Dear colleague,

A metal line held below its stress-free temperature $T_0$ is pulled harder the colder it is, while the atoms that must move to open a void move more slowly. Take the voiding rate that combines the two effects,

$$R(T)=C\,(T_0-T)^N e^{-Q/kT},\qquad 0<T<T_0 .$$

Its maximum lies at

$$T_m=\frac{Q}{2Nk}\left[\sqrt{1+\frac{4NkT_0}{Q}}-1\right].$$

I derive this twice, first from the slope of the rate and then from an inequality that compares two temperatures without any slope. After that come the assumptions of each route and the consequences for your ovens.

## The rate and its premises

$R$ is the void volume grown per unit time at a constant absolute temperature $T$. $Q$ is the activation energy per atom, $k$ the Boltzmann constant and $N$ the stress exponent of creep. The constants $C$, $N$, $Q$ and $T_0$ are positive and do not depend on $T$.

Three premises lead to the rate.

1. The line is bonded to surroundings that contract less than it does on cooling. The mismatch is taken up elastically, with constant moduli and expansion coefficients, so the stress is $\sigma=M(T_0-T)$ with a constant $M>0$. Tension counts as positive.
2. Voids grow in proportion to the creep rate, which is a power of the stress times an activated factor: $R=A\,\sigma^N e^{-Q/kT}$, with a constant $A>0$.
3. The stress is the one present before voiding has relaxed it.

Inserting the first premise in the second gives the rate above, with $C=AM^N$. Since $C$ multiplies the rate equally at every temperature, neither $A$ nor $M$ affects the position of the maximum.

For numbers I use a model copper line with linear creep. Its parameters are assumed: $Q=$ 0.9 eV, $N=$ 1 and $T_0=$ 600 K. The temperatures that follow are therefore the model's, not measured properties of copper. The formula gives $T_m=$ 569 K, which is 31.0 K below the stress-free temperature.

It shortens the algebra to write the activation energy as a temperature,

$$B=\frac{Q}{k},$$

which is 10444 K for the model line.

## First derivation: the slope of the rate

Inside the interval $0<T<T_0$ the rate is positive, so it has a logarithm:

$$\ln R=\ln C+N\ln(T_0-T)-\frac{B}{T}.$$

Here and below, the logarithm of a quantity with a unit means the logarithm of its numerical value in a fixed unit. Changing that unit adds a constant and leaves the slope alone. Differentiation gives

$$\frac{d\ln R}{dT}=\frac{B}{T^2}-\frac{N}{T_0-T}.$$

The first term is the fractional gain per kelvin from faster atomic motion. The second is the fractional loss per kelvin from the falling stress. Over a common denominator,

$$\frac{d\ln R}{dT}=\frac{g(T)}{T^2(T_0-T)},\qquad g(T)=B(T_0-T)-NT^2 .$$

The denominator is positive throughout the interval, so $g$ carries the sign of the slope. At the two ends

$$g(0)=BT_0>0,\qquad g(T_0)=-NT_0^2<0,$$

and in between $g'(T)=-B-2NT<0$. Thus $g$ falls steadily from a positive to a negative value and crosses zero exactly once. The rate rises up to that crossing and falls beyond it, which makes the crossing the highest point of the whole interval.

Setting $g(T_m)=0$ gives the balance

$$N T_m^2=B(T_0-T_m),$$

or, in the order of a quadratic equation,

$$T_m^2+\frac{B}{N}T_m-\frac{BT_0}{N}=0 .$$

Its roots are

$$T=\frac12\left[-\frac{B}{N}\pm\sqrt{\frac{B^2}{N^2}+\frac{4BT_0}{N}}\right].$$

Their product is $-BT_0/N<0$, so one root is negative and the other positive. An absolute temperature requires the positive one, which has the plus sign. Taking $B/N$ out of the square root,

$$T_m=\frac{B}{2N}\left[\sqrt{1+\frac{4NT_0}{B}}-1\right].$$

With $B=Q/k$ this is the stated result. At the maximum of the model line the gain and the loss are each 3.23 percent per kelvin.

## Second derivation: comparing two temperatures

This route starts from the inequality

$$\ln x\le x-1\qquad(x>0),$$

with equality at $x=1$ and nowhere else. It follows from the area

$$x-1-\ln x=\int_1^x\left(1-\frac1t\right)dt .$$

For $x>1$ the integrand is positive inside the range of integration. For $x<1$ it is negative, but the integral runs backwards. The area is positive in both cases.

Choose a reference temperature $s$ between $0$ and $T_0$, and compare the rate at any other temperature $T$ in the interval with the rate at $s$:

$$\ln\frac{R(T)}{R(s)}=N\ln\frac{T_0-T}{T_0-s}-B\left(\frac1T-\frac1s\right).$$

Apply the inequality to $x=(T_0-T)/(T_0-s)$, for which $x-1=(s-T)/(T_0-s)$. In the second term, $1/T-1/s=(s-T)/(Ts)$. Both terms now contain the factor $s-T$, and

$$\ln\frac{R(T)}{R(s)}\le(s-T)\left[\frac{N}{T_0-s}-\frac{B}{Ts}\right].$$

This holds for every reference temperature. I now look for one whose right-hand side is never positive, because no temperature can then beat it.

The square bracket increases with $T$, while the factor $s-T$ changes sign at $T=s$. If the bracket is zero at $T=s$, then for $T<s$ the factor is positive and the bracket negative, and for $T>s$ the factor is negative and the bracket positive. The product is negative on both sides. The required condition is therefore

$$\frac{N}{T_0-s}=\frac{B}{s^2}.$$

To solve it, use the ratio $u=T_0/s$, which must exceed 1. Multiplying the condition by $T_0(T_0-s)/B$ gives

$$\frac{NT_0}{B}=\frac{T_0(T_0-s)}{s^2}=u^2-u .$$

The left-hand side is positive. The function $u^2-u=u(u-1)$ rises from zero without bound as $u$ grows from 1, so there is one solution above 1:

$$u=\frac12\left[1+\sqrt{1+\frac{4NT_0}{B}}\right].$$

The winning reference temperature is

$$s=\frac{T_0}{u}=\frac{2T_0}{1+\sqrt{1+4NT_0/B}} .$$

Multiply numerator and denominator by $\sqrt{1+4NT_0/B}-1$. The denominator becomes $4NT_0/B$, and

$$s=\frac{B}{2N}\left[\sqrt{1+\frac{4NT_0}{B}}-1\right]=T_m .$$

This is the stated result again. The route also gives something the slope did not. With $N/(T_0-T_m)=B/T_m^2$ inserted in the inequality, the right-hand side becomes

$$(T_m-T)\frac{B}{T_m}\left(\frac1{T_m}-\frac1T\right)=-\frac{B(T-T_m)^2}{T_m^2T},$$

and hence

$$R(T)\le R(T_m)\exp\left[-\frac{B(T-T_m)^2}{T_m^2\,T}\right].$$

Every temperature other than $T_m$ loses by at least this factor.

## What each route assumes

Both routes take over the three premises of the rate: a stress linear in $T_0-T$, power-law creep with one activation energy, and a stress not yet relaxed. Both need $N$, $B$ and $T_0$ to be positive, and both treat $C$ as constant.

**The slope route** assumes in addition that temperature is a continuous variable and that the rate can be differentiated at each point of the interval. The given rate meets this condition. In return, the route shows that the rate rises all the way up to $T_m$ and falls all the way beyond it. If your ovens cover a range entirely below $T_m$, the hottest one voids fastest. If they cover a range entirely above $T_m$ but below $T_0$, the coolest one does.

**The comparison route** uses no derivative of the rate. It needs the logarithmic inequality, and it needs $N>0$ so that multiplying by $N$ preserves the direction of that inequality. It compares temperatures in pairs, so it applies unchanged to a finite set of ovens that includes $T_m$. Its bound does not by itself show that the rate is monotonic on either side.

The constancy of $C$ deserves a test, because a temperature-dependent prefactor can move the maximum. Let $C=C'/T$ with constant $C'$, and take linear creep, $N=1$. Such a factor enters through the Einstein relation, mobility $=D/kT$, when the diffusivity $D$ has a constant prefactor and the creep rate is proportional to the mobility. The slope route gives

$$\frac{d\ln R}{dT}=\frac{B}{T^2}-\frac1{T_0-T}-\frac1T=\frac{B(T_0-T)-T_0T}{T^2(T_0-T)} .$$

The numerator falls steadily with $T$ and vanishes at a temperature $T_*$ that obeys

$$\frac1{T_*}=\frac1{T_0}+\frac1B .$$

The comparison route agrees. Now $R$ is proportional to $(T_0/T-1)e^{-B/T}$, and the logarithmic inequality gives

$$\ln\frac{R(T)}{R(s)}\le\left(\frac1T-\frac1s\right)\left[\frac{T_0s}{T_0-s}-B\right].$$

The bracket no longer contains $T$. Choosing $s$ to make it vanish gives $R(T)\le R(s)$ for every $T$ and the same condition, $1/s=1/T_0+1/B$.

For the model line $T_*=$ 567 K, which is 1.6 K below $T_m$. The original formula thus belongs to a constant $C$, and the extra factor $1/T$ calls for the second formula.

## What it means for your ovens

From here on $C$ is constant again. The table compares the rate of the model line at four oven temperatures with its maximum, and lists the upper bound from the comparison route.

| $T$ (K) | $R(T)/R(T_m)$ | Upper bound |
|---|---|---|
| 450 | 0.0377 | 0.362 |
| 500 | 0.256 | 0.736 |
| 550 | 0.856 | 0.979 |
| 590 | 0.620 | 0.976 |

The rate is half its maximum at 523 K and at 593 K. The lower point is farther from $T_m$ than the upper one. Between them lie 69.1 K in which the rate exceeds half its maximum. A row of ovens that extends beyond both points, with steps smaller than this width, has at least one oven in that interval.

$R(T)/R(T_m)$ is plotted against temperature for the model line, with $Q=$ 0.9 eV, $N=$ 1 and $T_0=$ 600 K held fixed, together with the upper bound from the comparison route. The rate climbs gradually to its maximum at $T_m$ and then drops steeply to zero at $T_0$. The bound touches the rate at $T_m$ and lies above it at every other temperature.

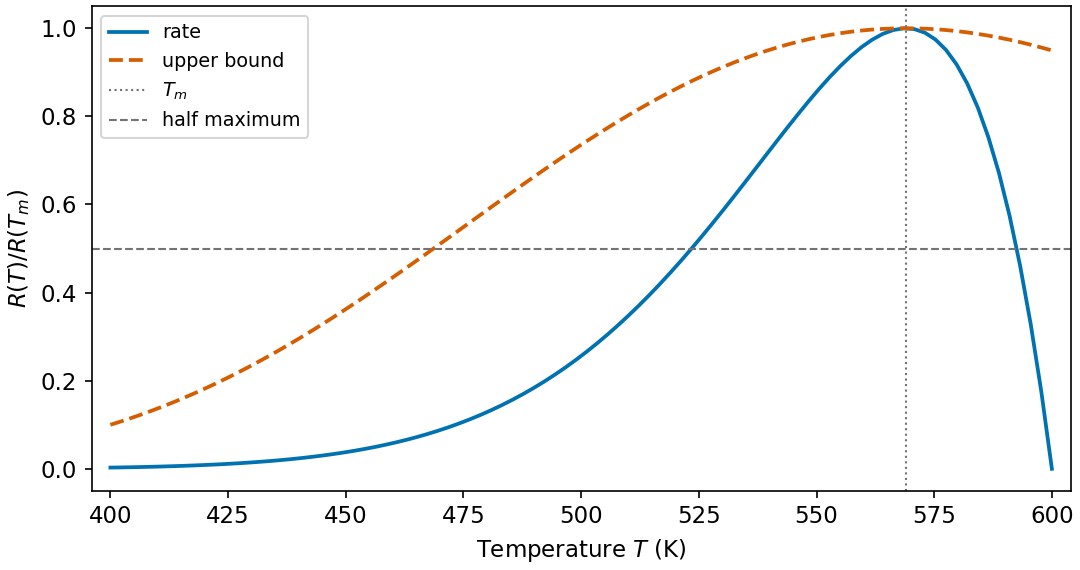

A quick estimate follows from the balance written as

$$T_0-T_m=\frac{NT_m^2}{B}.$$

Since $T_m<T_0$, the distance is smaller than $NT_0^2/B$, and

$$T_0-\frac{NT_0^2}{B}<T_m<T_0 .$$

For the model line this places the maximum between 566 K and 600 K before any square root is taken.

If processing shifts the stress-free temperature, the maximum follows with the slope

$$\frac{dT_m}{dT_0}=\frac1{\sqrt{1+4NT_0/B}},$$

which is 0.902 for the model line. The exponent acts in the other direction: the form $2T_0/(1+\sqrt{1+4NT_0/B})$ decreases as $N$ grows. With an assumed exponent of 3 and the other parameters unchanged, the maximum moves to 522 K.

## Reading the activation energy from a maximum

The balance can be solved for the activation energy:

$$Q=\frac{NkT_m^2}{T_0-T_m}.$$

Suppose your rates peak at 560 K, a made-up reading, and keep the assumed $T_0$ and $N$. Then $Q=$ 0.676 eV. Taking the logarithm and differentiating gives the first-order error

$$\frac{\delta Q}{Q}=\left(\frac2{T_m}+\frac1{T_0-T_m}\right)\delta T_m-\frac{\delta T_0}{T_0-T_m}.$$

At this reading, an error in $T_m$ alone changes $Q$ by 2.86 percent per kelvin. An error in $T_0$ alone changes it by 2.50 percent per kelvin, with the opposite sign. If one thermometer offset shifts both temperatures equally, the terms in $1/(T_0-T_m)$ cancel and 0.357 percent per kelvin remains. It therefore pays to measure both temperatures on the same scale.

The maximum alone cannot separate $Q$ from $N$, because $T_m$ depends on them through the ratio $Q/N$. Rates at further temperatures separate them. Define

$$b=\frac{T_m^2}{T_0-T_m}=\frac{B}{N},$$

which the two measured temperatures fix. The logarithm of the rate becomes

$$\ln R=\ln C+N\,y,\qquad y=\ln(T_0-T)-\frac bT .$$

Plot $\ln R$ against $y$. Under the premises of the rate the points lie on a straight line with slope $N$, and $Q=Nkb$ then follows. Because $\ln R$ depends on temperature only through $y$, points from below and above the maximum fall on the same line. If the two branches separate by more than your measurement errors, at least one of the premises or the values used for $T_0$ and $T_m$ is wrong.